Thermally averaged quantum reflection at an abrupt band step

An electron that has enough energy to cross a metal–semiconductor barrier can still be reflected where the band structure changes abruptly. This tutorial derives the transmitted fraction f_Q of a thermal electron stream. The limiting result is

f_Q ≈ 2 √(π m_m kT / (m_s U)), for kT m_m ≪ U m_s and kT ≪ U.

Here m_s is the effective mass for motion normal to the interface in the semiconductor, m_m is the corresponding mass in the metal, U is the depth of the metal band below the semiconductor band edge, k is the Boltzmann constant and T is the temperature. The derivation also gives bounds on the error of this formula.

1. Premises and conventions

The interface is the plane x = 0. The semiconductor fills x < 0 and the metal fills x > 0. Energy is measured from the semiconductor conduction-band edge at the interface, which is the top of the barrier. The metal band bottom lies at −U, with U > 0.

The model rests on these premises:

(a) Each side has one parabolic band and a constant band-edge energy near the interface. The change at x = 0 is abrupt. Tunnelling below the semiconductor band edge is left out.

(b) The principal axes of the semiconductor valley include the interface normal. Wavevectors are measured from the valley minimum.

(c) The envelope wavefunction ψ and the quantity (1/m) dψ/dx are continuous at the interface. The second condition is the velocity matching used below.

(d) Crossing the interface is elastic and conserves the transverse wavevector. The difference between the transverse energies on the two sides is neglected.

(e) The electrons arriving from the semiconductor have a nondegenerate thermal distribution at temperature T.

Premise (d) reduces the problem to one dimension. Let E be the normal kinetic energy in the semiconductor, E_t the transverse energy there and E_t′ the transverse energy in the metal. Conservation of total energy gives

normal kinetic energy in the metal = E + U + E_t − E_t′.

With the transverse mismatch E_t − E_t′ set to zero, this becomes E + U. The transmission probability then depends on E but not on E_t.

2. Transmission at one energy

The normal motion obeys

−(ħ²/2) d/dx [ (1/m(x)) dψ/dx ] + V(x) ψ = E ψ,

where m = m_s and V = 0 for x < 0, while m = m_m and V = −U for x > 0. Integrating this equation over a short interval around x = 0 shows why premise (c) fits this Hamiltonian. The potential is finite, so its integral vanishes as the interval shrinks, and (1/m) dψ/dx must have the same value on both sides.

For a wave incident from the semiconductor, write

ψ = exp(i k_s x) + a exp(−i k_s x) for x < 0,
ψ = b exp(i k_m x) for x > 0.

The numbers a and b are the reflected and transmitted amplitudes. The normal velocities are v_s = ħk_s/m_s and v_m = ħk_m/m_m. Continuity of ψ gives

1 + a = b.

Continuity of (1/m) dψ/dx, after multiplication by ħ/i, gives

v_s (1 − a) = v_m b.

Substituting b = 1 + a into the second equation gives v_s − v_m = a (v_s + v_m). Hence

a = (v_s − v_m)/(v_s + v_m),
b = 2 v_s/(v_s + v_m).

The transmission probability D is a ratio of particle fluxes, not a ratio of squared amplitudes alone. The flux of a plane wave is its squared amplitude times its velocity. The incident flux is therefore v_s, and the transmitted flux is v_m b². Their ratio is

D = (v_m/v_s) b² = 4 v_s v_m/(v_s + v_m)².   (1)

The reflected fraction is a². Adding it to D gives

[(v_s − v_m)² + 4 v_s v_m]/(v_s + v_m)² = 1,

so the matching conditions conserve particle flux.

It is convenient to define the velocity ratio s = v_s/v_m. Equation (1) becomes

D = 4s/(1 + s)².   (2)

Reflection vanishes when s = 1, which means equal velocities. Equal wavevectors would not suffice if the masses differed.

3. Velocity mismatch as a function of energy

The normal kinetic energies give the velocities

v_s = √(2E/m_s),
v_m = √(2(E + U)/m_m).

Their ratio satisfies

s² = (m_m/m_s) E/(E + U).   (3)

As E approaches zero, s approaches zero, and so does D. An electron barely above the semiconductor band edge is therefore almost completely reflected, although no classically forbidden region lies ahead of it. The cause is the small ratio of its velocity in the semiconductor to its velocity in the metal.

If m_m > m_s, equation (3) also gives an energy at which the velocities match. Setting s = 1 gives m_m E = m_s(E + U), so

E₁ = U m_s/(m_m − m_s).   (4)

At E₁ the transmission is one. Below E₁, s is smaller than one and D rises with energy, because

dD/ds = 4(1 − s)/(1 + s)³ > 0 for s < 1,

and equation (3) makes s rise with E.

4. The correct thermal weight

A contact current counts arrivals per unit time. The average must therefore be weighted by incident flux, not by electron density.

Let the Fermi level that describes the arriving electrons be μ, measured from the semiconductor band edge at the interface. In the nondegenerate case, the occupation is

F = exp[(μ − E − E_t)/kT].

The incident particle flux per unit area and per valley, including two spin states, is

Φ = [2/(2π)³] ∫ v_s F dk_x dk_y dk_z, with k_x > 0.

For parabolic normal motion, E = ħ²k_x²/(2m_s). Differentiation gives dE = ħ v_s dk_x, and therefore

v_s dk_x = dE/ħ.

The velocity factor has exactly cancelled the one-dimensional density-of-states factor. What remains is a simple exponential weight in E.

The transmitted flux contains the same integral with D(E) inserted. Since D does not depend on transverse energy, the transverse integrals cancel when transmitted flux is divided by incident flux. The result is

f_Q = ∫₀^∞ D(E) exp(−E/kT) dE / ∫₀^∞ exp(−E/kT) dE.

The denominator is kT. With u = E/kT, this becomes

f_Q = ∫₀^∞ D(u kT) exp(−u) du.   (5)

Define two dimensionless parameters:

η = m_m kT/(m_s U),
δ = kT/U.

Equation (3) then reads

s = √[η u/(1 + δ u)].   (6)

Equations (2), (5) and (6) give f_Q for any positive η and δ within the stated model. The parameter η measures the velocity mismatch at thermal energy. The parameter δ compares the thermal energy with the band depth.

5. The low-temperature limit

Suppose that both η and δ are small. The exponential in equation (5) gives its main weight to values of u of order one. At such values, equation (6) gives s ≈ √(ηu), which is small, and equation (2) gives D ≈ 4s. Thus

D ≈ 4 √(ηu) = 4 √[m_m E/(m_s U)].

The thermal average of this expression is

f₀ = 4 √η ∫₀^∞ √u exp(−u) du.

The integral is Γ(3/2) = √π/2. Therefore

f₀ = 2 √(πη) = 2 √[π m_m kT/(m_s U)].   (7)

The factor √π comes from averaging √E over the incident flux.

Two conditions enter this step. Small η makes the velocity ratio small. Small δ permits E + U to be replaced by U. If m_m is much smaller than m_s, η can be small while δ is not. The condition kT m_m ≪ U m_s must then be supplemented by kT ≪ U.

6. Error bounds for the limiting formula

The approximation can be controlled over the entire energy integral, including its high-energy tail. For s ≥ 0,

1 − (1 − 2s)(1 + s)² = 3s² + 2s³ ≥ 0.

Dividing by (1 + s)² shows that 1/(1 + s)² ≥ 1 − 2s. The same function is no larger than one. Equation (2) therefore gives

4s − 8s² ≤ D ≤ 4s.   (8)

Equation (6) implies s ≤ √(ηu). Inserting this in the upper bound of (8) and averaging gives f_Q ≤ f₀. The limiting formula is thus an upper bound within the model.

For the lower bound, the function (1 + z)^(−1/2) is convex for z ≥ 0 and lies above its tangent at z = 0. With z = δu,

s ≥ √(ηu) (1 − δu/2), and s² ≤ ηu.

The required integrals are

∫₀^∞ u exp(−u) du = 1,
∫₀^∞ u^(3/2) exp(−u) du = Γ(5/2) = 3√π/4.

Averaging the lower bound in (8) now gives

f_Q ≥ f₀ (1 − 3δ/4) − 8η.   (9)

Since 8η/f₀ = 4√(η/π) = 2f₀/π, the two bounds combine into

1 − 3δ/4 − 2f₀/π ≤ f_Q/f₀ ≤ 1.   (10)

This proves that f_Q/f₀ tends to one when η and δ both tend to zero. It also supplies a quick check: after calculating f₀, calculate 2f₀/π + 3δ/4. That sum is an upper bound on the fraction by which f_Q falls short of f₀.

The correction decreases as √η, not as η. A value of η that looks small can therefore leave a visible error.

A tighter upper bound follows from one more term. Multiplication gives

(1 + s)²(1 − 2s + 3s²) = 1 + 4s³ + 3s⁴ ≥ 1,

and hence D ≤ 4s − 8s² + 12s³. Use s ≤ √(ηu) in the first and third terms. In the second term, use s² ≥ ηu(1 − δu), which follows from 1/(1 + z) ≥ 1 − z. Since ∫₀^∞ u² exp(−u) du = 2, the average obeys

f_Q ≤ f₀ − 8η(1 − 2δ) + 9√π η^(3/2).   (11)

Equations (9) and (11) bracket the full average without requiring a numerical integration.

7. What the reflection does to contact resistivity

The transmitted fraction can be placed directly in a thermionic current. Let φ_B be the barrier height as an energy, measured from the metal Fermi level to the semiconductor band edge at the interface. Assume φ_B ≫ kT, and keep φ_B and U fixed as the bias changes.

At zero bias, μ = −φ_B. Let m_y and m_z be the transverse masses of the valley. Each transverse wavevector integral is Gaussian, for example

∫ exp[−ħ²k_y²/(2m_y kT)] dk_y = √(2π m_y kT)/ħ,

taken from −∞ to ∞. The normal energy integral contributes kT/ħ. Multiplying these factors gives the incident flux

Φ_cl = [√(m_y m_z) (kT)²/(2π²ħ³)] exp(−φ_B/kT).   (12)

The subscript means that every arriving electron would cross if there were no quantum reflection. With reflection, the crossing flux is f_Q Φ_cl.

Electrons also travel from the metal to the semiconductor. Equation (1) is unchanged when v_s and v_m are exchanged, so the two directions have the same D at the same energy and transverse wavevector. At equilibrium their fluxes cancel. A forward bias V raises the Fermi level of the arriving semiconductor electrons by qV relative to that of the metal, where q is the elementary charge. It multiplies the semiconductor-to-metal flux by exp(qV/kT) and leaves the reverse flux unchanged. The magnitude of the net current density per valley is therefore

J = q f_Q Φ_cl [exp(qV/kT) − 1].   (13)

The contact resistivity is ρ_c = 1/(dJ/dV) at V = 0. Differentiating equation (13) gives

ρ_c = kT/(q² f_Q Φ_cl) = ρ_cl/f_Q,   (14)

where ρ_cl is the value for f_Q = 1. Quantum reflection thus multiplies the thermionic contact resistivity of the valley by 1/f_Q.

Two design consequences follow in the limit of equation (7).

First, consider the orientation of one ellipsoidal valley, with each of its principal axes in turn along the normal. The product m_s m_y m_z is fixed. Equation (12) then makes Φ_cl proportional to 1/√m_s, and equation (7) makes f_Q proportional to 1/√m_s. At fixed φ_B, U and m_m, the current per valley is proportional to 1/m_s. Reflection strengthens the advantage of a small normal mass.

Second, consider a barrier height extracted from the slope of ln ρ_c against 1/kT. Let β = 1/kT, and take φ_B, U and the masses to be independent of temperature. Equations (7), (12) and (14) give

ρ_c ∝ β^(3/2) exp(βφ_B),
d(ln ρ_c)/dβ = φ_B + (3/2)kT.

With f_Q = 1, the prefactor is β instead of β^(3/2), and the slope is φ_B + kT. In this limit reflection adds kT/2 to the apparent barrier. The addition comes from the temperature dependence of transmission, not from a change in φ_B.

8. Numerical illustration: a model silicon valley at 200 K

Take one silicon conduction valley represented by an assumed normal mass of 0.19 mₑ, where mₑ is the free-electron mass. The metal is a model band with an assumed depth U = 8 eV and an assumed normal mass of 1 mₑ. The results below belong to this model contact.

Step 1. Find the thermal energy and the two small parameters.

kT = 17.2 meV
η = m_m kT/(m_s U) = 0.0113
δ = kT/U = 0.00215

Equation (4) puts the velocity-matched energy at E₁ = 1.88 eV, or 109 times kT. At E = kT, equations (2) and (6) give D = 0.348.

Step 2. Apply the limiting formula.

f₀ = 2√(πη) = 0.377

Step 3. Check its error. Equation (10) limits the shortfall of f_Q below f₀ to at most 24.2% of f₀. This bound is large enough to justify evaluating the full average.

Equations (9) and (11) give the bracket

0.286 ≤ f_Q ≤ 0.306.

Step 4. Evaluate the full average. The substitution u = y² removes the square-root behaviour at the lower limit of equation (5):

f_Q = 2 ∫₀^∞ y exp(−y²) D(y² kT) dy.

Numerical integration with equations (2) and (6) gives

f_Q = 0.302.

The limiting formula exceeds this value by 24.9%. Its error comes mainly from replacing 4s/(1 + s)² by 4s: the corresponding term in the error bound is 2f₀/π = 0.240, while the term from replacing E + U by U is 3δ/4 = 0.00162.

The transmitted fraction f_Q is plotted against temperature, from the full flux average and from the limiting formula, with U = 8 eV, m_s = 0.19 mₑ and m_m = 1 mₑ held fixed. The two curves draw together towards low temperature, and the limiting formula rises increasingly far above the full average as the contact warms.

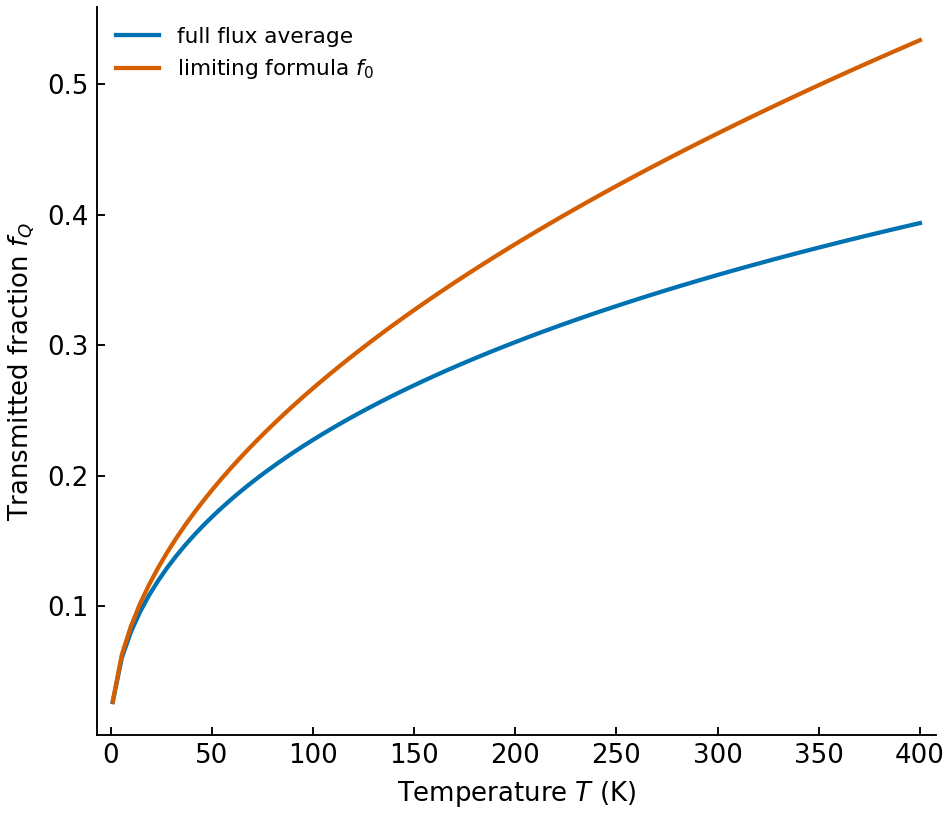

Step 5. Translate the transmission into contact resistivity. Equation (14) gives

ρ_c/ρ_cl = 1/f_Q = 3.31.

For this model valley, the limiting formula estimates the transmitted fraction as 0.377, and the full flux average gives 0.302. The latter raises the thermionic contact resistivity by a factor of 3.31 relative to complete transmission.